## Appendix: Defocus blur in the phase-detection limit

The Cramér–Rao limit of phase-detection autofocus treats the images from the two pupil halves as rigid copies of one line profile, which defocus shifts but does not reshape. A half pupil has a finite extent, so defocus also blurs each copy. This appendix locates the rigid-copy assumption, derives the first correction without it, and evaluates that correction for a dual-photodiode sensor at f/2.

### Conventions and the rigid-copy limit

A circular, uniformly transmitting exit pupil of radius $R$ lies at distance $f$ from the focus, and $N=f/(2R)$. Paraxial geometrical optics is used. The sensor is displaced by $z$ from the focus. A straight line object is imaged parallel to the edge that divides the pupil, and $x$ is the sensor coordinate perpendicular to it. The $x$ axis is oriented so that light from pupil coordinate $\xi$ lands displaced by $\xi z/f$.

In every pixel, one photodiode receives the light from $\xi>0$ and the other the light from $\xi<0$. This separation is taken as complete. The counts are independent Poisson variables. In focus, both photodiodes have the mean count

$$m_0(x)=b+g(x-c),\qquad g(y)=A\,e^{-y^2/(2\sigma^2)},$$

where $c$ is the line centre, $b>0$ is a uniform background, and $g$ includes the blur of the in-focus optics and of the pixel aperture. $A$, $b$ and $\sigma$ are known. All counts are in electrons per photodiode.

For Poisson counts $n_i$ with means $m_i$, the log-likelihood is $\sum_i(n_i\ln m_i-m_i)$ up to a constant. Its derivative with respect to a parameter $\theta$ is $\sum_i(n_i-m_i)\,\partial_\theta m_i/m_i$. Because the variance of $n_i$ is $m_i$, the Fisher information is

$$I_\theta=\sum_i\frac{(\partial_\theta m_i)^2}{m_i}.$$

For the position of one copy this is $J=\sum_i m_i'^2/m_i$. Two independent unbiased position estimates each have a variance of at least $1/J$, so their difference $d$, the disparity, obeys

$$\sigma_d\ge\sqrt{\frac{2}{J}} .$$

The centroid of a half disc lies at $4R/(3\pi)$ from its straight edge. The two copies are therefore separated by $d=2\cdot\frac{4R}{3\pi}\cdot\frac{z}{f}=\frac{4z}{3\pi N}$, and

$$\sigma_z\ge\frac{3\pi N}{4}\sqrt{\frac{2}{J}} .$$

### Where rigidity enters

The conversion from disparity to defocus uses the centroids of the half pupils, and for centroids it holds at every $z$ within paraxial optics. Rigidity enters at two other points:

1. $J$ is computed from the in-focus profile, although the sensor records a blurred one.
2. All information about $z$ is assumed to reach the estimator through the position of each copy. The shape of a blurred copy depends on $z$ too, and so carries information of its own.

The first point lowers the available information. The second adds a contribution that the rigid model leaves out. Both appear at the same order in $z$, so a consistent correction has to contain both.

### The blurred copy

Let $t=|\xi|/R$ and let $a=z/(2N)$ be the radius of the geometrical blur disc, with the sign of $z$. The length of the chord at $t$ gives the normalized distribution of light over a half pupil,

$$w(t)=\frac4\pi\sqrt{1-t^2},\qquad 0\le t\le1 .$$

Its mean, variance and third central moment are

$$\mu=\frac{4}{3\pi},\qquad V=\frac14-\frac{16}{9\pi^2},\qquad \kappa=\frac{128}{27\pi^3}-\frac{7}{15\pi}.$$

Their values are 0.4244, 0.06987 and 0.00435. The copy from $\xi>0$ has the mean count

$$m_+(x)=b+\int_0^1 w(t)\,g(x-c-at)\,dt .$$

The other copy, $m_-$, follows from $a\to-a$. Since $g$ is even, $m_-$ is the mirror image of $m_+$ about $c$.

Let $y=x-c-\mu a$ be the coordinate measured from the centroid of the copy. Expansion of $g$ in the deviation $a(t-\mu)$ gives

$$m_+=b+g(y)+\frac{Va^2}{2}g''(y)-\frac{\kappa a^3}{6}g'''(y)+O(a^4).$$

The second term widens the line and the third makes it asymmetric. The rigid model stops at $b+g(y)$.

From here on, sums over pixels of pitch $p$ are replaced by integrals, $\sum_i\to p^{-1}\int dx$. Three integrals are needed, with $m_0=b+g$:

$$J=\frac1p\int\frac{g'^2}{m_0}dy,\qquad K=\frac1p\int\frac{g''^2}{m_0}dy,\qquad Q=\frac1p\int\frac{g'^2g''}{m_0^2}dy .$$

A fourth one reduces to these. Integration by parts, with $m_0'=g'$ and vanishing boundary terms, yields

$$\frac1p\int\frac{g'g'''}{m_0}dy=Q-K .$$

### Correction to the disparity limit

Consider first an estimator that is given the true blurred shape and determines the position of each copy alone. The derivative of $m_+$ with respect to position is $-(g'+\tfrac12Va^2g''')$ up to third order in $a$. Its square is $g'^2+Va^2g'g'''$ to second order. The reciprocal of the mean count is

$$\frac1{m_+}=\frac1{m_0}-\frac{Va^2g''}{2m_0^2}+O(a^3).$$

The position information per copy becomes

$$J(a)=J+Va^2\left[(Q-K)-\tfrac12Q\right]+O(a^4)=J\,(1-\beta a^2)+O(a^4),$$

$$\beta=\frac{V\,(K-Q/2)}{J}.$$

There is no cubic term: reversing the sign of $a$ mirrors the profile, and a mirror image has the same information. The disparity limit is then

$$\sigma_d\ge\sqrt{\frac2J}\left(1+\frac{\beta a^2}{2}+O(a^4)\right).$$

For this estimator the defocus limit grows by the same factor, since the conversion $3\pi N/4$ is unchanged.

### Correction to the defocus limit

Now let the estimator use the full dependence of both copies on defocus, with the line centre $c$ unknown. The parameters are $c$ and $a$.

The mirror symmetry removes the cross term of the Fisher matrix. At mirrored points, $\partial_a m_+$ and $\partial_a m_-$ are equal, whereas $\partial_c m_+$ and $\partial_c m_-$ are opposite. The products $\partial_a m\,\partial_c m/m$ of the two copies cancel in the integral. Ignorance of $c$ therefore costs nothing, and the variance of $a$ is at least $1/(2I_a)$, where $I_a$ is the information per copy.

At fixed $x$ the centroid coordinate changes as $\partial y/\partial a=-\mu$. The derivative of the mean count is

$$\partial_a m_+=-\mu g'+Va\,g''-\frac{a^2}{2}\left(\mu V+\kappa\right)g'''+O(a^3).$$

The three terms describe the shift, the widening, and the second-order change of the shifted and skewed shape. Squaring gives

$$(\partial_a m_+)^2=\mu^2g'^2-2\mu Va\,g'g''+a^2\left[V^2g''^2+\mu(\mu V+\kappa)g'g'''\right]+O(a^3).$$

The linear term is odd in $y$ and integrates to zero against the even function $1/m_0$. Including the change of $1/m_+$,

$$I_a=\mu^2J+a^2\left[V^2K+\mu(\mu V+\kappa)(Q-K)-\tfrac12\mu^2VQ\right]+O(a^4).$$

Division by $\mu^2J$ separates three effects:

$$\frac{I_a}{\mu^2J}=1-(\beta+\gamma-\omega)\,a^2+O(a^4),$$

$$\gamma=\frac{\kappa\,(K-Q)}{\mu J},\qquad \omega=\frac{V^2K}{\mu^2J}.$$

- $\beta$ is the change of position information caused by the widened profile.
- $\gamma$ comes from the asymmetry of the half-pupil distribution.
- $\omega$ is the information carried by the width itself. It is positive and lowers the limit.

Since $z=2Na$, the limit is $\sigma_z\ge 2N/\sqrt{2I_a}$. At $a=0$ this reproduces the rigid-copy result. With the first correction,

$$\boxed{\;\sigma_z\ge\frac{3\pi N}{4}\sqrt{\frac2J}\left[1+\frac{\beta+\gamma-\omega}{8N^2}\,z^2+O(z^4)\right]\;}$$

The correction is quadratic in defocus. It vanishes at focus, so the rigid-copy limit holds there without change from blur.

### Two limiting line strengths

For a Gaussian line the coefficient has a closed form in two limits. Let $C=\tfrac12(\beta+\gamma-\omega)\sigma^2$, so that the bracket reads $1+C\,(a/\sigma)^2$.

**Background-dominated line, $A\ll b$.** The denominator $m_0$ tends to $b$. Then $K/J\to3/(2\sigma^2)$ and $Q/J\to0$, hence

$$C\to\frac34\left(V+\frac{\kappa}{\mu}-\frac{V^2}{\mu^2}\right).$$

The value is 0.0398.

**Signal-dominated line, $b\to0$.** With $m_0=g$ in the integrals, $K/J=Q/J=2/\sigma^2$. The asymmetry term cancels, and

$$C\to\frac V2-\frac{V^2}{\mu^2}.$$

The value is 0.00783. The coefficient is smaller than for the background-dominated line.

### Size for the dual-photodiode sensor

The sensor works at f/2 and views the line on a background of 200 electrons per photodiode. The remaining parameters belong to a model and are assumed: a line peak of $A=$ 800 electrons above background, a width $\sigma=$ 3 µm, and a pixel pitch $p=$ 1.5 µm. One row of pixels is evaluated. With an assumed offset of 0.3 pixel between the line centre and a pixel centre, the pixel sum for $J$ agrees with its integral to within one part in a million.

The information per copy is $J=$ 222 µm⁻². The rigid-copy limits are

- disparity: $\sigma_d\ge$ 0.0949 µm,
- defocus: $\sigma_z\ge$ 0.447 µm.

The contributions to the correction, made dimensionless with $\sigma^2$, are

| Contribution | Value |
|---|---:|
| $\beta\sigma^2$, widened profile | 0.0840 |
| $\gamma\sigma^2$, asymmetry | 0.0106 |
| $\omega\sigma^2$, information in the width | 0.0372 |
| $C=\tfrac12(\beta+\gamma-\omega)\sigma^2$ | 0.0287 |

The coefficient $C$ is positive and lies between the two limiting values. The gain $\omega$ exceeds the asymmetry loss $\gamma$, so the full use of the profile gives a lower defocus limit, at this order, than position estimates alone.

Compared with its two limiting values, the coefficient $C$ of a Gaussian line is plotted against the line strength $A/b$, for the uniform circular pupil with completely separated halves. It falls from the background-dominated value towards the signal-dominated one as the line becomes stronger, and the model sensor, at $A/b=$ 4, lies in the transition between them.

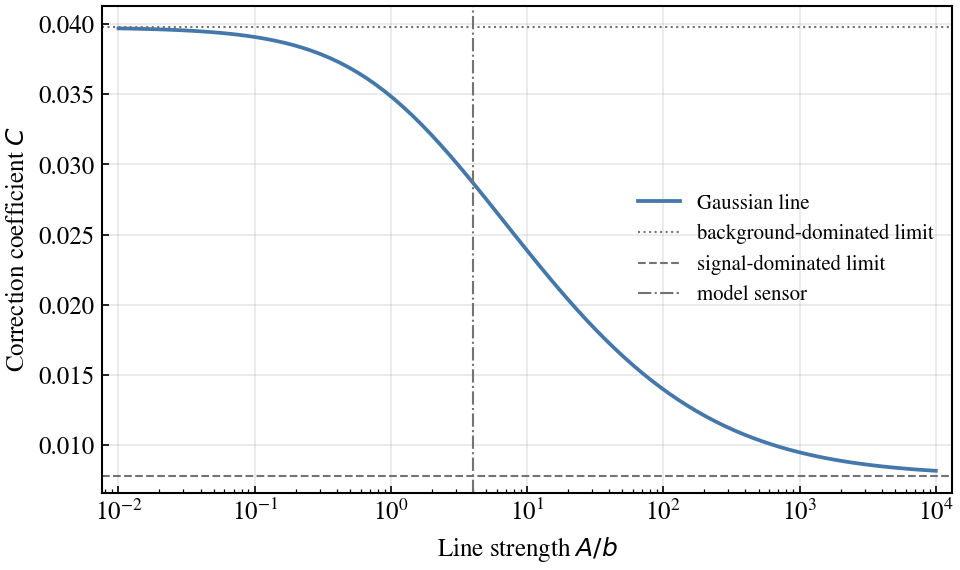

The next table compares the first correction with the direct evaluation of $I_a$, in which the integral over the half pupil is done without expansion. The defocus values are assumed. Each entry is the increase over the rigid-copy defocus limit, in percent.

| Defocus $z$ (µm) | Position alone, first correction | Full profile, first correction | Full profile, direct evaluation |
|---:|---:|---:|---:|
| 2.4 | 0.168 | 0.115 | 0.115 |
| 12 | 4.20 | 2.87 | 2.87 |
| 24 | 16.8 | 11.5 | 11.5 |

At $z=$ 12 µm the blur radius is $a=$ 3 µm. The first correction raises the defocus limit from 0.4471 µm to 0.4599 µm, and the direct evaluation gives 0.4599 µm.

The coefficient also sets a defocus scale. The first correction reaches a chosen fraction $\varepsilon$ of the rigid-copy limit at

$$|z_\varepsilon|=2N\sigma\sqrt{\frac{\varepsilon}{C}} .$$

For $\varepsilon=$ 0.01 this is 7.08 µm in the model. At fixed $\sigma$, $A$ and $b$, the scale is proportional to $N$: a wider aperture converts a given disparity error into a smaller defocus error, but it also brings the blur correction in at a smaller defocus.

These results rest on a uniform circular pupil, complete separation of its halves, Poisson counts, a known Gaussian line on a known uniform background, and pixel sums replaced by integrals. Under these premises, dropping rigidity leaves the limit at focus intact and adds the quadratic term derived above.